# Anisotropic well frequencies at the T ⊗ t₂ trigonal minimum

## Statement

An orbital triplet couples linearly to a threefold vibration $Q=(Q_x,Q_y,Q_z)$ with effective mass $\mu$, force constant $K$ and bare frequency $\omega=\sqrt{K/\mu}$:

$$H=\frac{P^2}{2\mu}+\frac K2|Q|^2-V\,M(Q),\qquad M(Q)=\begin{pmatrix}0&Q_z&Q_y\\Q_z&0&Q_x\\Q_y&Q_x&0\end{pmatrix},\quad V>0 .$$

The opposite sign of $V$ is restored by $Q\to-Q$. For the ${}^{3}\mathrm{T}_{1g}$ term of an octahedral V³⁺ centre the matrix acts on the three orbital components. Spin-orbit coupling, strain, quadratic coupling and bare anharmonicity are left out, so the spin triplet is a spectator.

The lowest sheet has trigonal minima of depth $E_{JT}=(2/3)\,V^2/K$ below the triplet point. At each minimum the upper doublet lies $2\,(V^2/K)=3E_{JT}$ higher, and the harmonic frequencies are

$$\boxed{\;\omega_{a_1}=\omega,\qquad \omega_e=\sqrt{2/3}\;\omega\ \text{(twice)}\;}$$

These values do not depend on $V$ as long as $V\neq0$. The quantum levels do depend on it, through the one dimensionless parameter

$$\lambda=\frac{E_{JT}}{\hbar\omega}=\frac{2\sqrt\mu\,V^2}{3\hbar K^{3/2}} .$$

| Regime | Excitation energies divided by $\hbar\omega$ |
|---|---|
| $\lambda\gg1$, $a_1$ | $1-c_a/\lambda$, with $c_a=\sqrt6/20$ |
| $\lambda\gg1$, $e$ | $\sqrt{2/3}-c_e/\lambda$, with $c_e=11/90+\sqrt6/40$ |
| $\lambda\ll1$, first vibronic group | $1-\tfrac32\lambda,\;1-\tfrac34\lambda,\;1+\tfrac34\lambda$ (orbital degeneracy 1, 3, 5) |

The strong-coupling rows hold for perturbation theory about one well, without tunnelling between wells.

If the triplet also couples to $e_g$ modes with Jahn-Teller energy $\beta E_{JT}$, the trigonal point remains a minimum for $\beta<1$. "Dominant $t_{2g}$ coupling" means this condition.

## Dimensional analysis

Put $Q=(V/K)\,x$. The potential matrix becomes $(V^2/K)\,[\,|x|^2/2-M(x)\,]$, which contains no parameter. A curvature with respect to $Q$ is therefore $(V^2/K)/(V/K)^2=K$ times a pure number. This proves that the classical frequency ratios are independent of $V$, $K$ and $\mu$.

Planck's constant adds the second energy $\hbar\omega$, and hence $\lambda$. Since $\lambda\propto\sqrt\mu\,V^2/K^{3/2}$, the limits of the individual parameters, with the others fixed, are:

- strong coupling for $V\to\infty$, $\mu\to\infty$ or $K\to0$;
- weak coupling for $V\to0$, $\mu\to0$ or $K\to\infty$.

The leading strong-coupling shift of the $e$ quantum is $-c_e(\hbar\omega)^2/E_{JT}=-\tfrac32c_e\,K^2\hbar^2/(\mu V^2)$.

The limit $V\to0$ is not uniform. The transverse curvature at the minimum stays at $(2/3)K$ while the minimum moves into the triplet point as $V/K$.

## Proof of the well frequencies

At $Q=(r,r,r)$ with $r>0$, $M$ has the eigenvalue $2r$ for $|a\rangle=(1,1,1)/\sqrt3$ and $-r$ for the doublet orthogonal to it. The lowest energy $K\,(3r^2/2)-2rV$ is least at $r_0=(2/3)\,V/K$. Its value there is $-(2/3)\,V^2/K$, and the gap is $3\,(Vr_0)=2\,(V^2/K)$.

A displacement along $(1,1,1)$ leaves $|a\rangle$ unchanged and changes the electronic energy linearly, so the $a_1$ curvature is $K$. For a transverse displacement $\tau$, with $\tau_x+\tau_y+\tau_z=0$,

$$M(\tau)|a\rangle=-\tau/\sqrt3 ,$$

where $\tau$ on the right is read as an electronic vector. It lies wholly in the doublet. Second-order mixing gives

$$\Delta U=\frac K2|\tau|^2-\frac{V^2|\tau|^2/3}{2\,(V^2/K)}=\frac12\left[(2/3)K\right]|\tau|^2 ,$$

and so $\omega_e=\omega\sqrt{2/3}$.

## Strong coupling: the $1/\lambda$ correction

Measure energy in $\hbar\omega$ and length in $\sqrt{\hbar/(\mu\omega)}$. The coupling becomes $\kappa=V/\sqrt{K\hbar\omega}$, with $\lambda=2\kappa^2/3$. Write the coordinates as $(r,r,r)+\tau$, with $r=r_0+\sigma/\sqrt3$, $r_0=2\kappa/3$ and $|\tau|=\rho$. Define the angle $\varphi$ by $\tau_x\tau_y\tau_z=\sqrt6\,\rho^3\cos3\varphi/18$. The largest eigenvalue $m$ of $M$ solves $m^3-|Q|^2m-2Q_xQ_yQ_z=0$, which gives

$$m=2r+\frac{\rho^2}{9r}+\frac{\sqrt6\,\rho^3\cos3\varphi}{81r^2}+\frac{\rho^4}{243r^3}+\dots$$

Expanding $1/r$ about $r_0$, and using $r_0^2=2\lambda/3$, turns the sheet into

$$U=-\lambda+\tfrac12\sigma^2+\tfrac12\Omega^2\rho^2+A\sigma\rho^2+B\rho^3\cos3\varphi+C\sigma^2\rho^2+D\rho^4+\dots,\quad \Omega^2=\tfrac23,$$

$$A^2=\frac1{72\lambda},\quad B^2=\frac1{324\lambda},\quad C=-\frac1{12\lambda},\quad D=-\frac1{108\lambda}.$$

The cubic terms enter in second order and the quartic terms in first order. Let $v$ count the $e$ quanta. The required matrix elements are:

- $\langle\rho^2\rangle=1/\Omega,\ 2/\Omega$ and $\langle\rho^4\rangle=2/\Omega^2,\ 6/\Omega^2$ for $v=0,1$.
- $\rho^2$ links $v=0$ to 2 and $v=1$ to 3, with squared elements $1/\Omega^2$ and $2/\Omega^2$.
- $\rho^3\cos3\varphi$ links $v=0$ to 3 with total squared element $3/\Omega^3$. It links $v=1$ to 2 and 4 with $9/(2\Omega^3)$ and $15/(2\Omega^3)$.

Subtracting the ground-state shift leaves these changes of the excitation energies:

| Term | $a_1$ | $e$ |
|---|---|---|
| $C$ | $C/\Omega$ | $C/(2\Omega)$ |
| $D$ | 0 | $4D/\Omega^2$ |
| $A$ | $\dfrac{A^2}{\Omega}\,\dfrac{2}{1-4\Omega^2}$ | $-\dfrac{A^2}{2\Omega^2}\left[3+\dfrac1{1+2\Omega}\right]$ |
| $B$ | 0 | $-6B^2/\Omega^4$ |

The columns add up to $-c_a/\lambda$ and $-c_e/\lambda$, with $c_a=$ 0.122 and $c_e=$ 0.183.

Non-adiabatic terms do not enter at this order. The derivative coupling $\langle e|\nabla a\rangle$ scales as $1/r_0\sim\lambda^{-1/2}$. Its square gives a diagonal energy of order $1/\lambda$ that is constant at leading order and cancels in differences. Its variation across the well changes excitation energies at order $\lambda^{-2}$. Transitions to the doublet have elements of order $\lambda^{-1/2}$ and a gap $3\lambda$, so they also contribute at order $\lambda^{-2}$.

## Weak coupling

Let $M_i$ be the coefficient matrix of $Q_i$ in $M(Q)$, and $b_i$ the annihilation operator of mode $i$. The coupling $-(\kappa/\sqrt2)\sum_iM_i(b_i+b_i^\dagger)$ changes the number of quanta by one, so the first shifts are of second order. Within a group of fixed quantum number the effective operator is

$$-\frac{\kappa^2}2\Big[\sum_iM_i^2+\sum_{ij}[M_i,M_j]\,b_j^\dagger b_i\Big]=-\kappa^2+\frac{\kappa^2}2\,\mathbf L\cdot\mathbf l .$$

Here $\sum_iM_i^2=2$, and $[M_x,M_y]=-iL_z$ holds with its cyclic forms. $\mathbf L$ is the unit angular momentum in the triplet, with elements $(L_k)_{ij}=-i\epsilon_{kij}$, and $\mathbf l$ is the vibrational angular momentum.

The ground triplet has $\mathbf l=0$ and shifts by $-\kappa^2=-\tfrac32\lambda$. With one quantum, $\mathbf L\cdot\mathbf l=-2,-1,1$ for total angular momentum 0, 1, 2. The excitation energies are therefore $1+\tfrac34\lambda\,(-2,-1,1)$. At this order the spectrum has three distinct levels in place of one $a_1$ and one $e$ well quantum.

## Crossovers in $\lambda$

The wells are linked through saddles. Near $Q=(X,y,z)$ with small $y,z$, the largest eigenvalue is $X+(y+z)^2/(2X)$. At $X=V/K$ the sheet is

$$U=-\frac12\left(\frac{V^2}{K}\right)-K\,yz ,$$

which falls along $y=z$ and rises along $y=-z$. This saddle lies $(V^2/K)/6=E_{JT}/4$ above the minima.

Four criteria mark the passage between the regimes:

| Criterion | $\lambda$ |
|---|---|
| Extrapolated $c_e/\lambda$ equals the leading $e$ quantum | 0.225 |
| Electronic gap $3E_{JT}$ equals $\hbar\omega$ | 0.333 |
| Extrapolated weak shift $\tfrac32\lambda$ equals 1 | 0.667 |
| Barrier $E_{JT}/4$ equals $\hbar\omega_e$ | 3.27 |

The barrier criterion is the most demanding. The gap can exceed the quantum while the barrier is still lower than one $e$ quantum.

## Admixed $e_g$ coupling

Let an $e_g$ pair $w$ have force constant $K_E$ and frequency $\omega_E$. It adds $-V_E\,\mathrm{diag}(w\cdot u_i)$ to the electronic matrix, where the $u_i$ are three coplanar unit vectors at mutual angles of $2\pi/3$. Its own Jahn-Teller energy is $(V_E^2/K_E)/2=\beta E_{JT}$. Its expectation value in $|a\rangle$ vanishes, so the trigonal point and the gap are unchanged. Its element to the doublet has length $V_E|w|/\sqrt2$.

With $t=\sqrt K\,\tau$ and $s=\sqrt{K_E}\,w$, taken along matching directions, the second-order energy is

$$\Delta U=\tfrac12t^2+\tfrac12s^2-\tfrac12\left(\frac t{\sqrt3}-\sqrt{\frac{2\beta}3}\,s\right)^2 .$$

The determinant of this form is $\tfrac23(1-\beta)$, which gives the stability condition $\beta<1$. With $\eta=(\omega_E/\omega)^2$, the squared frequencies $y$ in units of $\omega^2$ obey

$$y^2-\left[\tfrac23+\eta\left(1-\tfrac23\beta\right)\right]y+\tfrac23\eta(1-\beta)=0 .$$

Each root is doubly degenerate. The limits follow by expanding this equation:

- **Small $\beta$, $\eta>2/3$:** the lower root is $y=\tfrac23-\dfrac{2\eta\beta}{9(\eta-2/3)}$.
- **$\beta\to1$:** the lower root softens as $y=\dfrac{2\eta(1-\beta)}{2+\eta}$.
- **Large $\eta$:** the lower root is $y=\dfrac{2(1-\beta)}{3-2\beta}\left[1-\dfrac{2\beta}{\eta(3-2\beta)^2}\right]$.
- **Small $\eta$:** the $t_2$-derived root is the upper one, $y=\tfrac23+\tfrac13\beta\eta$.

The crossover in $\eta$ is at $\eta=2/(3-2\beta)$, where the two diagonal squared frequencies coincide. For $\eta>2/3$ and $\eta\neq1$, the crossover in $\beta$ can be placed where the first two straight lines intersect.

## Numbers for a model V³⁺ centre

The assumed parameters are $\hbar\omega=$ 30 meV, $E_{JT}=$ 150 meV, $\mu=$ 16 amu, $\beta=$ 0.2 and $\hbar\omega_E=$ 50 meV. All results below belong to this model.

| Quantity | Value |
|---|---|
| $\lambda$ | 5 |
| $K$ | 3.44 eV/Å² |
| $V$ | 0.880 eV/Å |
| Distance of a minimum from the origin, $\sqrt{2E_{JT}/K}$ | 0.295 Å |
| Gap to the upper doublet | 450 meV |
| Barrier | 37.5 meV |
| $\hbar\omega_e$, harmonic, $\beta=0$ | 24.5 meV |
| $e$ quantum with $1/\lambda$ term, $\beta=0$ | 23.4 meV |
| $a_1$ quantum with $1/\lambda$ term, $\beta=0$ | 29.3 meV |
| Lower $e$ quantum, harmonic, with the assumed $\beta$ | 23.2 meV |
| Crossover in $\beta$ | 0.570 |

The model's $\lambda$ lies above all four crossover values. The $e_g$ admixture lowers the $e$ quantum further, and $\beta$ is below its crossover, on the small-$\beta$ side.

The full lower root $y$ is compared with its small-$\beta$ and $\beta\to1$ straight lines as $\beta$ varies, with $\hbar\omega=$ 30 meV and $\hbar\omega_E=$ 50 meV held fixed. The root follows each line at its own end of the range and lies below both in between. At the crossover the lines meet at $y=$ 0.500, while the full root is 0.400.

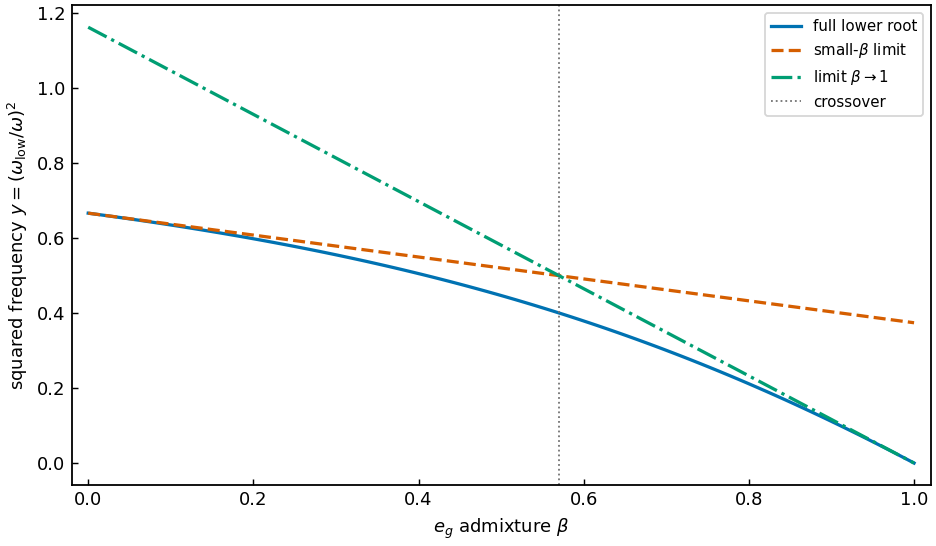

